# Uhrig pulse timing: cancelling slow gate noise moment by moment

In the frame that rotates at its mean resonance frequency, a spin qubit has the Hamiltonian $H=\tfrac12\hbar\beta(t)\sigma_z$, where $\beta(t)$ is the fluctuation of its angular frequency. We take $\beta$ to be classical, stationary, Gaussian noise of zero mean. Its two-sided spectrum $S(\omega)=S(-\omega)$ is defined by

$$\langle\beta(t)\beta(t')\rangle=\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,S(\omega)\,e^{i\omega(t-t')}.$$

The spin starts in the $xy$ plane at $t_0=0$ and is read at $t_{N+1}=T$. In between it receives $N$ ideal pulses, meaning instantaneous rotations by $\pi$ about $x$, at times $t_1<\dots<t_N$. The **switching function** is $s(t)=(-1)^j$ for $t_j<t<t_{j+1}$. The **coherence** $W$ is the length of the noise-averaged transverse spin at time $T$, divided by its initial length.

## Problem 1. From pulse times to a filter

Express $W$ through the spectrum and the pulse times. Evaluate it for white noise.

**Solution.** Since $\sigma_x\sigma_z\sigma_x=-\sigma_z$, each pulse reverses the sign with which phase accumulates. In the frame that flips with the pulses, the final phase is

$$\varphi=\int_0^T s(t)\,\beta(t)\,dt.$$

This is linear in $\beta$ and therefore Gaussian, so $W=|\langle e^{i\varphi}\rangle|=e^{-\chi}$ with $\chi=\langle\varphi^2\rangle/2$. Insert the correlation function and fold the negative frequencies onto the positive ones:

$$\chi=\frac{1}{2\pi}\int_0^\infty S(\omega)\,|Y(\omega)|^2\,d\omega, \tag{1}$$

$$Y(\omega)=\int_0^T s(t)\,e^{i\omega t}dt=\frac{1}{i\omega}\sum_{j=0}^{N}(-1)^j\left(e^{i\omega t_{j+1}}-e^{i\omega t_j}\right). \tag{2}$$

We call $|Y|^2$ the **squared phase filter**. It has the unit of time squared.

For white noise, $S=S_0$, Parseval's theorem and $s^2=1$ give $\chi=S_0T/2$ for any pulse times. The pulses redistribute the weight of $|Y|^2$ over frequency and leave its area unchanged.

## Problem 2. Moments and equally spaced pulses

Relate the low-frequency form of the filter to the moments

$$M_k=\int_0^T t^k s(t)\,dt.$$

Place two pulses so that $M_0=M_1=0$. Then find what is gained by repeating this pair within the same total time.

**Solution.** Expanding the exponential in (2) gives

$$Y(\omega)=\sum_{k=0}^\infty\frac{(i\omega)^k}{k!}M_k. \tag{3}$$

If $M_p$ is the first moment that does not vanish, the filter starts as $M_p^2\,\omega^{2p}/(p!)^2$.

For two pulses the conditions are

$$M_0=2t_1-2t_2+T=0,\qquad M_1=t_1^2-t_2^2+\tfrac12T^2=0.$$

The first gives $t_2-t_1=T/2$, and the second then gives $t_1+t_2=T$. Hence $t_1=T/4$ and $t_2=3T/4$, and the next moment is $M_2=(2t_1^3-2t_2^3+T^3)/3=T^3/16$.

For even $N$, join $N/2$ such blocks, each of length $2T/N$. The result is the equally spaced sequence $t_j=(j-\tfrac12)T/N$. A shift of the time origin changes $t^2$ by terms of degree zero and one, which integrate to zero over a block. The second moments of the blocks therefore add:

$$M_2=\frac N2\cdot\frac{1}{16}\left(\frac{2T}{N}\right)^3=\frac{T^3}{4N^2}.$$

Repetition lowers the coefficient, but the filter starts as $\omega^4$ for every even $N\ge2$.

## Problem 3. Cancelling N moments with N pulses

Show that the Uhrig times

$$t_j=T\sin^2\frac{\pi j}{2N+2},\qquad j=1,\dots,N, \tag{4}$$

make $M_0,\dots,M_{N-1}$ vanish. Find $M_N$ and the leading term of the filter.

**Solution.** Substitute $t=T\sin^2(\theta/2)=\tfrac T2(1-\cos\theta)$, with $0\le\theta\le\pi$. The pulses now sit at the equally spaced angles $\theta_j=\pi j/(N+1)$. The switching function becomes a square wave in $\theta$, with the Fourier series

$$s=\operatorname{sgn}\sin[(N+1)\theta]=\frac4\pi\sum_{m=1,3,5,\dots}\frac{\sin[m(N+1)\theta]}{m}.$$

Its lowest harmonic is $N+1$. The functions $\sin l\theta$ with positive integer $l$ are orthogonal on $[0,\pi]$, each with squared norm $\pi/2$, so

$$\int_0^\pi s\,\sin l\theta\,d\theta=\begin{cases}0,&1\le l\le N,\\ 2,&l=N+1.\end{cases}$$

In the new variable the moments are

$$M_k=\left(\frac T2\right)^{k+1}\int_0^\pi s\,(1-\cos\theta)^k\sin\theta\,d\theta.$$

Now use $2\cos\theta\,\sin l\theta=\sin[(l+1)\theta]+\sin[(l-1)\theta]$. Each factor $1-\cos\theta$ raises the highest harmonic by one and multiplies its coefficient by $-\tfrac12$. Thus

$$(1-\cos\theta)^k\sin\theta=\left(-\tfrac12\right)^k\sin[(k+1)\theta]+\text{lower sine harmonics}.$$

For $k\le N-1$, every harmonic on the right is orthogonal to $s$. For $k=N$, the highest one contributes $(T/2)^{N+1}\cdot(-\tfrac12)^N\cdot2$. Therefore

$$M_0=\dots=M_{N-1}=0,\qquad M_N=(-1)^N\frac{T^{N+1}}{4^N}. \tag{5}$$

A frequency drift that is a polynomial in time of degree below $N$ leaves no phase at all. From (3), the squared phase filter starts as $\omega^{2N}$:

$$|Y(\omega)|^2\simeq\frac{T^2}{(N!)^2}\left(\frac{\omega T}{4}\right)^{2N}\qquad(\omega T\to0). \tag{6}$$

For $N=2$, (4) and (5) reproduce the pulse times and the moment $T^3/16$ of Problem 2.

## Problem 4. A bound at every frequency

Equation (1) needs the filter at all frequencies. Show that the right side of (6) is an upper bound for every $\omega>0$.

**Solution.** Fix $\omega$ and let $\alpha$ be the phase of $Y(\omega)$. Then

$$|Y|=\int_0^T s(t)\,f(t)\,dt,\qquad f(t)=\cos(\omega t-\alpha).$$

Let $P(t)$ be the polynomial of degree below $N$ that equals $f$ at the $N$ pulse times. By (5), subtracting $P$ from $f$ leaves the integral unchanged. The $N$th derivative of $f$ is at most $\omega^N$ in magnitude, so Lagrange's interpolation remainder gives

$$|f(t)-P(t)|\le\frac{\omega^N}{N!}\,|q(t)|,\qquad q(t)=\prod_{j=1}^N(t_j-t).$$

The polynomial $q$ is positive before the first pulse and changes sign at each pulse, as $s$ does. Hence $|q|=sq$. Its leading term is $(-t)^N$, so (5) gives $\int_0^T|q|\,dt=(-1)^NM_N=T^{N+1}/4^N$. It follows that

$$|Y(\omega)|^2\le\frac{T^2}{(N!)^2}\left(\frac{\omega T}{4}\right)^{2N}. \tag{7}$$

For $N=0$ the same bound follows directly from $|s|=1$.

## Problem 5. Gate noise behind a low-pass filter

Consider a model donor whose nuclear spin stays in one state. Assume that the electron's resonance frequency shifts linearly with gate voltage, $\beta=2\pi\kappa\,\delta V$, and that this is the sole source of dephasing. Assume a white Gaussian voltage source of one-sided density $S_V$, in V²/Hz. It reaches the gate through a Butterworth filter of order $n$ and cutoff $\omega_c=2\pi f_c$, with power gain $1/[1+(\omega/\omega_c)^{2n}]$.

Bound $\chi$ for Uhrig timing, and find how it scales with $T$ at short times.

**Solution.** The two-sided voltage density is $S_V/2$, so

$$S(\omega)=\frac{S_0}{1+(\omega/\omega_c)^{2n}},\qquad S_0=2\pi^2\kappa^2S_V.$$

Put $u=\omega T$, $a=\omega_cT$ and $y(u)=Y/T$. The function $y$ is fixed by the ratios $t_j/T$. Equation (1) becomes

$$\chi=\frac{S_0T}{2\pi}\int_0^\infty\frac{|y(u)|^2}{1+(u/a)^{2n}}\,du. \tag{8}$$

**Case $N\le n-1$.** Insert (7), substitute $u=av$, and use Euler's integral

$$\int_0^\infty\frac{v^{2N}\,dv}{1+v^{2n}}=\frac{\pi}{2n\sin[(2N+1)\pi/2n]},$$

which converges in this case. The result is

$$\chi\le B_N=\frac{S_0T\,(\omega_cT)^{2N+1}}{4n\,16^N\,(N!)^2\,\sin[(2N+1)\pi/2n]}. \tag{9}$$

As $a\to0$ at fixed $v$, the ratio of the filter to its bound tends to one, by (6). Dominated convergence then gives $\chi/B_N\to1$. At short times $\chi\propto T^{2N+2}$, and each added pulse raises the exponent by two.

**Case $N\ge n$.** Write the power gain as $a^{2n}/(a^{2n}+u^{2n})$. For $a\to0$,

$$\chi\simeq\frac{S_0T}{2\pi}\,a^{2n}\int_0^\infty\frac{|y(u)|^2}{u^{2n}}\,du.$$

This integral is finite, by (7) at small $u$ and by $|y|\le1$ at large $u$. Now $\chi\propto T^{2n+1}$ whatever the value of $N$. The order of the gate-line filter thus caps the exponent that Uhrig pulses can reach.

## Problem 6. Choosing a sequence for the donor

Give the model the assumed parameters $\kappa$ = 10 MHz/V, $S_V$ = 4.0 × 10⁻¹² V²/Hz, $f_c$ = 5 kHz and $n$ = 8. All results below belong to this model. The spin must be stored for $T$ = 100 µs with $\chi$ no larger than $\chi_*$ = 0.0001.

(a) Find the smallest number of Uhrig pulses that meets the target, and their times.

(b) Find the storage time that (9) guarantees for each $N$.

(c) Compare with equally spaced pulses, behind this filter and behind a first-order filter of the same cutoff.

**Solution.** The parameters give $S_0$ = 7900 s⁻¹ and $a$ = 3.14. With neither filter nor pulses, Problem 1 gives $\chi$ = 0.395. The table lists $\chi$ from numerical integration of (8) with (2) and (4), the bound (9), and the time $T_N$ of part (b).

| $N$ | $\chi$ | $B_N$ | $T_N$ (µs) |
|---|---|---|---|
| 0 | 0.304 | 0.397 | 1.59 |
| 1 | 0.0657 | 0.0861 | 18.5 |
| 2 | 0.00684 | 0.00887 | 47.4 |
| 3 | 4.04 × 10⁻⁴ | 5.15 × 10⁻⁴ | 81.5 |
| 4 | 1.57 × 10⁻⁵ | 1.99 × 10⁻⁵ | 118 |
| 5 | 4.50 × 10⁻⁷ | 5.78 × 10⁻⁷ | 154 |
| 6 | 1.08 × 10⁻⁸ | 1.48 × 10⁻⁸ | 188 |

(a) Uhrig sequences of up to three pulses miss the target. Four pulses meet it, as the bound $B_4$ already shows. By (4) they fall at 9.55, 34.55, 65.45 and 90.45 µs.

(b) Since $B_N\propto T^{2N+2}$, the target is met for every storage time up to

$$T_N=T\left(\frac{\chi_*}{B_N}\right)^{1/(2N+2)},$$

with the pulse times scaled in proportion. The guaranteed time grows from 18.5 µs for a single echo pulse to 118 µs for four pulses.

(c) Behind the steep filter, four equally spaced pulses give $\chi$ = 3.00 × 10⁻⁴. This misses the target and is 19 times the Uhrig value. Six equally spaced pulses give 5.61 × 10⁻⁵, which is 5200 times the Uhrig value for six.

The scaled frequency $u=\omega T$ is varied in the plot, which shows the squared phase filters of the two four-pulse sequences together with the bound (7). At low frequency the Uhrig curve follows its bound and rises as $u^8$, while the curve for equally spaced pulses rises as $u^4$. The steep gate-line filter passes little noise beyond the marked cutoff $u=a$ = 3.14, and below this cutoff the Uhrig curve is the lower of the two.

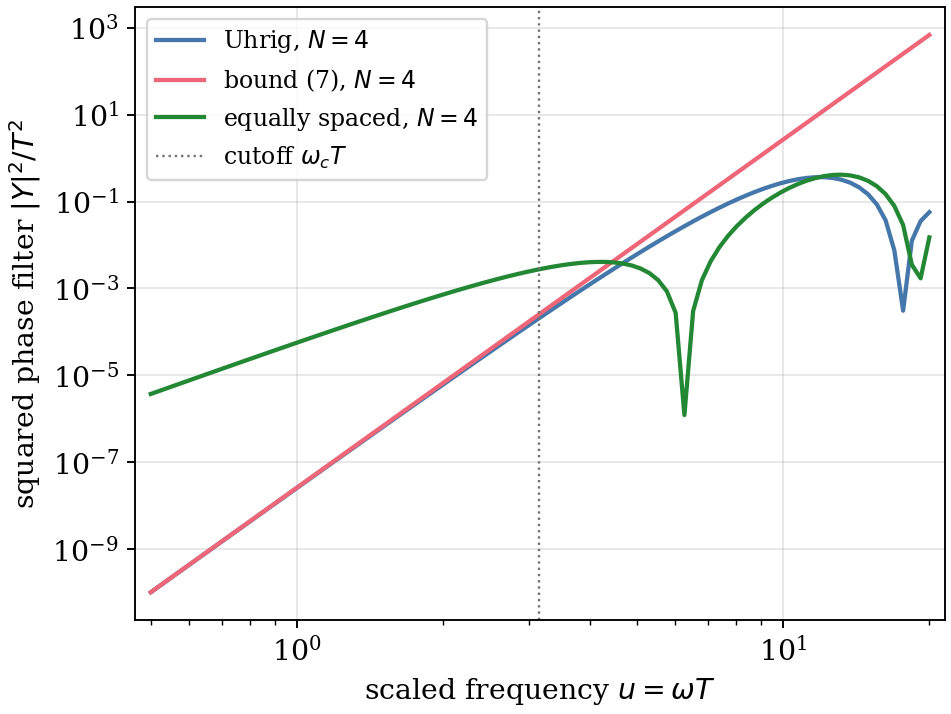

With $n=1$, (8) gives $\chi$ = 0.0215 for four Uhrig pulses and 0.0185 for four equally spaced pulses. The ranking is reversed, and both miss the target. Behind the steep filter, the same four Uhrig pulses cancel $M_0$ to $M_3$ and lower the donor's dephasing exponent from 0.304 without pulses to 1.57 × 10⁻⁵.